\section*{Bounce-resonance absorption in a finite inductive slab}

\subsection*{Problem}

A model oxygen plasma fills the gap $0<x<L$ between two plane walls that reflect electrons specularly. A weak inductive field parallel to the walls acts on it,
\begin{equation}
E_y(x,t)=\mathrm{Re}\left[E(x)\,e^{-i\omega t}\right],\qquad E(x)=A\,e^{-x/\delta}.
\end{equation}
All field amplitudes are peak values. The field profile is prescribed, and the electrons alone carry the current.

Given conditions:
\begin{itemize}
\item gap $L=$ 150~mm, frequency $\omega/2\pi=$ 4~MHz, gas pressure $p=$ 0.1~Pa;
\item field amplitude at $x=0$: $A=$ 1~V/m.
\end{itemize}

Assumed parameters of the model:
\begin{itemize}
\item uniform electron density $n=$ 10¹⁷~m$^{-3}$ and electron temperature $T=$ 3~eV, expressed as an energy;
\item decay length of the field $\delta=$ 20~mm;
\item gas temperature $T_g=$ 400~K and momentum-transfer cross-section $s=$ 0.05~nm$^2$.
\end{itemize}

Find (a) the electron speeds that resonate with the field, (b) the collisionless power absorbed per unit wall area, and (c) the absorbed power when collisions at the stated pressure are included.

\subsection*{Result}

Expand the field in cosines,
\begin{equation}
E(x)=\sum_{j\ge 0}E_j\cos k_jx,\qquad k_j=\frac{j\pi}{L}.
\end{equation}
Let $f(v)$ be the normalised Maxwellian distribution of the velocity component $v=v_x$,
\begin{equation}
f(v)=\frac{e^{-v^2/2v_t^2}}{\sqrt{2\pi}\,v_t},\qquad v_t=\sqrt{T/m}.
\end{equation}
The time-averaged collisionless absorption per unit area is
\begin{equation}
S=\frac{L}{4}\sum_{j\ge1}|E_j|^2\,\frac{\pi n e^2}{m k_j}\,f\!\left(\frac{\omega}{k_j}\right).
\end{equation}

The answers for the model are:
\begin{itemize}
\item[(a)] $v_j=\omega L/(j\pi)$, which is 1200~km/s for $j=1$;
\item[(b)] $S=$ 0.235~W/m$^2$;
\item[(c)] $S_\nu=$ 0.244~W/m$^2$ with collisions.
\end{itemize}

\subsection*{Derivation}

\paragraph{Kinetic equation.} The unperturbed distribution $f_0$ is an isotropic Maxwellian of density $n$. The field is kept to first order. The magnetic force then drops out of the equation for the first-order change $f_1$, because $\nabla_{\mathbf v}f_0$ is parallel to $\mathbf v$ and $(\mathbf v\times\mathbf B)\cdot\mathbf v=0$. With electron charge $-e$ and a constant collision frequency $\nu>0$, the complex amplitude $f_1$ obeys
\begin{equation}
(\nu-i\omega)f_1+v\,\frac{\partial f_1}{\partial x}=\frac{e}{m}\,E(x)\,\frac{\partial f_0}{\partial v_y}.
\end{equation}
Define the current density per unit $v$ by
\begin{equation}
h(x,v)=-e\int\! v_y f_1\,dv_y\,dv_z .
\end{equation}
Integration by parts gives $\int v_y(\partial f_0/\partial v_y)\,dv_y\,dv_z=-nf(v)$, so that
\begin{equation}
(\nu-i\omega)h+v\,\frac{\partial h}{\partial x}=\frac{ne^2}{m}\,E(x)f(v).
\end{equation}

\paragraph{Specular walls.} Reflection reverses $v$ and preserves $v_y$, hence $h(x,v)=h(x,-v)$ at $x=0$ and $x=L$. For one mode $E_j\cos k_jx$ the solution is
\begin{equation}
h_j=\frac{ne^2E_jf(v)}{2m}\left[\frac{e^{ik_jx}}{\nu-i(\omega-k_jv)}+\frac{e^{-ik_jx}}{\nu-i(\omega+k_jv)}\right].
\end{equation}
Reversing $v$ exchanges the two denominators. Both exponentials equal 1 at $x=0$ and $(-1)^j$ at $x=L$, so both wall conditions hold. A solution of the homogeneous equation would be multiplied by a factor of modulus different from 1 over a closed path of length $2L$. It therefore cannot be added, and $h_j$ is unique.

\paragraph{Conductivity of a mode.} Since $f$ is even, integration over $v$ gives the current density $J_j=\sigma_jE_j\cos k_jx$ with
\begin{equation}
\sigma_j=\frac{ne^2}{m}\int_{-\infty}^{\infty}\frac{f(v)\,dv}{\nu-i(\omega-k_jv)}.
\end{equation}
The real part of the integrand is $f(v)$ times the Lorentzian $\nu/[\nu^2+(\omega-k_jv)^2]$, which is centred at $v=\omega/k_j$. To integrate, write
\begin{equation}
\frac{1}{\nu-i(\omega-k_jv)}=\int_0^\infty e^{-\nu\tau+i(\omega-k_jv)\tau}\,d\tau .
\end{equation}
The Maxwellian average of $e^{-ik_jv\tau}$ is $e^{-k_j^2v_t^2\tau^2/2}$. Therefore
\begin{equation}
\mathrm{Re}\,\sigma_j=\frac{ne^2}{m}\int_0^\infty e^{-\nu\tau}\,e^{-k_j^2v_t^2\tau^2/2}\cos\omega\tau\,d\tau .
\end{equation}
For $j\ge1$ the Gaussian bounds the integrand, and the limit $\nu\to0$ may be taken under the integral:
\begin{equation}
\mathrm{Re}\,\sigma_j\to\frac{ne^2}{m}\sqrt{\frac{\pi}{2}}\,\frac{e^{-\omega^2/2k_j^2v_t^2}}{k_jv_t}
=\frac{\pi ne^2}{mk_j}\,f\!\left(\frac{\omega}{k_j}\right).
\end{equation}
For $j=0$ the integral is $\nu/(\nu^2+\omega^2)$, which tends to zero. The uniform part of the field thus absorbs no power without collisions.

\paragraph{Power.} The time average of the product of two harmonic quantities is half the real part of one amplitude times the conjugate of the other. The cosines are orthogonal on $(0,L)$, with $\int_0^L\cos^2k_jx\,dx=L/2$ for $j\ge1$. Hence
\begin{equation}
S=\frac12\,\mathrm{Re}\int_0^L J\,E^*\,dx=\frac{L}{4}\sum_{j\ge1}|E_j|^2\,\mathrm{Re}\,\sigma_j ,
\end{equation}
which is the stated result.

\paragraph{Check by the energy gain of electrons.} The magnetic force does not enter the equation for $f_1$, so $J$ and $S$ are the same in a reduced model in which the electric force acts alone. The energy gain is computed in this reduced model. Unfold the reflections, so that an electron moves along $X=X_0+vt$ with $X_0$ uniform on an interval of length $2L$. For real $E_j$ its acceleration along $y$ in the reduced model is $-(e/m)\sum_jE_j\cos(k_jX)\cos(\omega t+\varphi)$, with uniformly distributed phase $\varphi$. Averaging over $X_0$ gives a factor $\frac12$ for each $j\ge1$, and averaging over $\varphi$ gives another $\frac12$. After averaging over $v$ as well, the growth rate at long times is
\begin{equation}
\frac{\langle(\Delta v_y)^2\rangle}{t}\to\frac{e^2}{4m^2}\sum_{j\ge1}E_j^2\;2\!\int_0^\infty\! e^{-k_j^2v_t^2\tau^2/2}\cos\omega\tau\,d\tau .
\end{equation}
The initial $v_y$ is uncorrelated with $\Delta v_y$, so the mean energy gain in the reduced model is $\frac12m\langle(\Delta v_y)^2\rangle$. Multiplication by the $nL$ electrons per unit area reproduces $S$, including the factor $L/4$.

\subsection*{Numerical solution}

\paragraph{(a) Resonant speeds.} The angular frequency is $\omega=$ 25.1~$\mu$s$^{-1}$, and the thermal speed is $v_t=$ 726~km/s. The condition $\omega=k_jv$ gives
\begin{equation}
v_j=\frac{\omega L}{j\pi},\qquad \frac{2L}{v_j}=j\,\frac{2\pi}{\omega}.
\end{equation}
A resonant electron therefore makes one round trip across the gap in $j$ periods of the field.

\paragraph{(b) Collisionless power.} The cosine coefficients of the prescribed field are, for $j\ge1$,
\begin{equation}
E_j=\frac2L\int_0^L A e^{-x/\delta}\cos k_jx\,dx=\frac{2\delta A}{L}\,G_j,\qquad
G_j=\frac{1-(-1)^je^{-L/\delta}}{1+k_j^2\delta^2}.
\end{equation}
Substitution into the formula for $S$ yields
\begin{equation}
S=S_*\sum_{j\ge1}t_j,\qquad S_*=\frac{ne^2\delta^2A^2}{\sqrt{2\pi}\,m v_t},\qquad
t_j=\frac{G_j^2}{j}\,e^{-v_j^2/2v_t^2}.
\end{equation}
The units follow from the original form. The factor $ne^2/m$ is in S\,m$^{-1}$\,s$^{-1}$ and $f/k_j$ is in s, so their product is a conductivity in S/m. Multiplied by V$^2$/m$^2$ and by the length $L$ in m, it gives W/m$^2$.

The first five modes contribute as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$j$ & $v_j$ (km/s) & $E_j$ (V/m) & share of $S$ (\%)\\
\hline
1 & 1200 & 0.227 & 48.7\\
2 & 600 & 0.157 & 32.3\\
3 & 400 & 0.103 & 11.3\\
4 & 300 & 0.0700 & 4.2\\
5 & 240 & 0.0495 & 1.7\\
\hline
\end{tabular}
\end{center}

The first 20 terms sum to 0.380. For the remainder, $G_j\le(1+e^{-L/\delta})/(k_j\delta)^2$ and the exponential is at most 1. Since $\sum_{j>20}j^{-5}<1/(4\cdot20^4)$,
\begin{equation}
\sum_{j>20}t_j<\left(1+e^{-L/\delta}\right)^2\left(\frac{L}{\pi\delta}\right)^4\frac{1}{4\cdot20^4}.
\end{equation}
This bound is 0.013\,\% of the computed sum. With $S_*=$ 0.619~W/m$^2$, the absorbed power is
\begin{equation}
S=S_*\sum_{j=1}^{20}t_j ,
\end{equation}
that is, 0.619~W/m$^2$ times 0.380, or 0.235~W/m$^2$. It is proportional to $A^2$ within the linear response used here.

The collisionless power $S$ and the contributions of its first three modes are plotted against the gap $L$, with $\omega/2\pi=$ 4 MHz, $\delta=$ 20 mm, $T=$ 3 eV, $n=$ 10¹⁷ m$^{-3}$ and $A=$ 1 V/m held fixed. As the gap widens, the largest contribution passes from $j=1$ to $j=2$ and then to $j=3$. The total rises to a broad maximum and then changes little, because higher modes replace the lower ones.

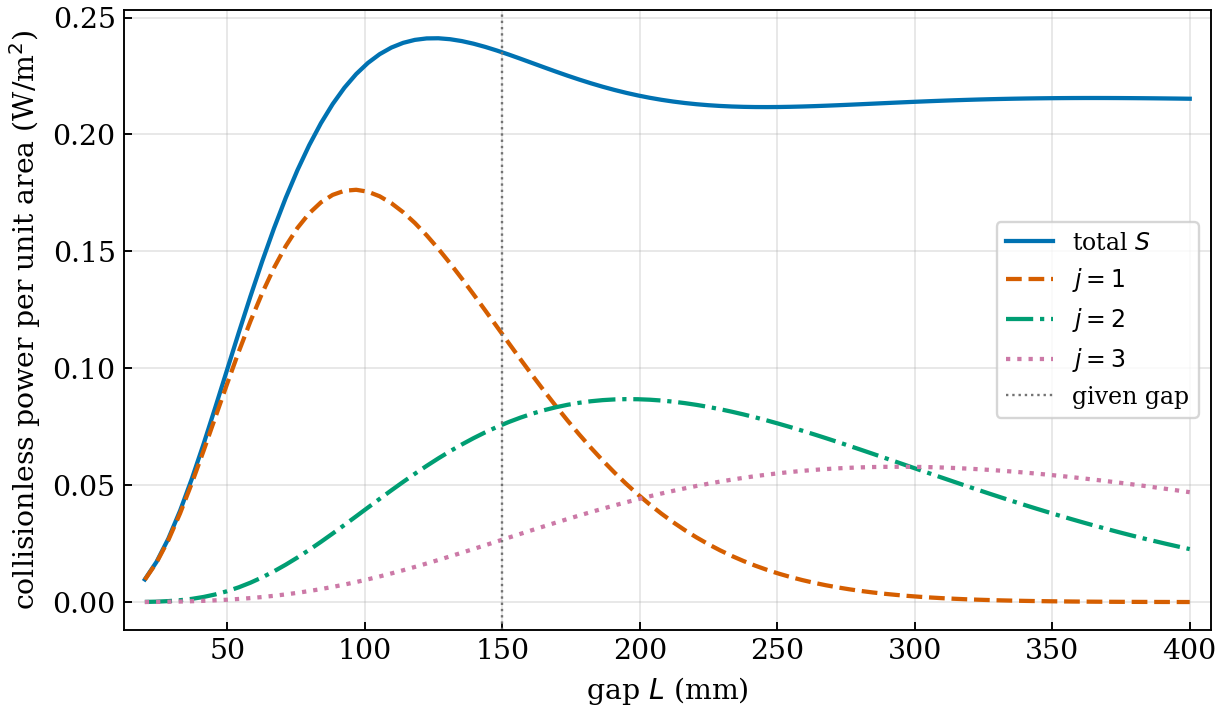

\paragraph{(c) Collisions at the stated pressure.} The ideal-gas law gives the gas density $n_g=p/(k_BT_g)$. The model takes one collision frequency for all electrons, formed with their mean speed:
\begin{equation}
\nu=n_g s\sqrt{\frac{8T}{\pi m}} .
\end{equation}
Its value is 1.05~$\mu$s$^{-1}$, so $\nu/\omega=$ 0.0418. The mean free path $1/(n_gs)=$ 1.10~m exceeds the gap.

The uniform mode now contributes. Its amplitude is $E_0=(\delta A/L)(1-e^{-L/\delta})$, and its squared profile integrates to $L$ instead of $L/2$. With $\mathrm{Re}\,\sigma_j$ taken at finite $\nu$,
\begin{equation}
S_\nu=\frac L2E_0^2\,\frac{ne^2}{m}\,\frac{\nu}{\omega^2+\nu^2}+\frac L4\sum_{j\ge1}E_j^2\,\mathrm{Re}\,\sigma_j .
\end{equation}
The first term is 0.00622~W/m$^2$. The second, summed over the same 20 modes with the $\tau$ integral evaluated numerically, is 0.238~W/m$^2$. Together they give $S_\nu=$ 0.244~W/m$^2$, and the ratio to the collisionless value is $S_\nu/S=$ 1.04.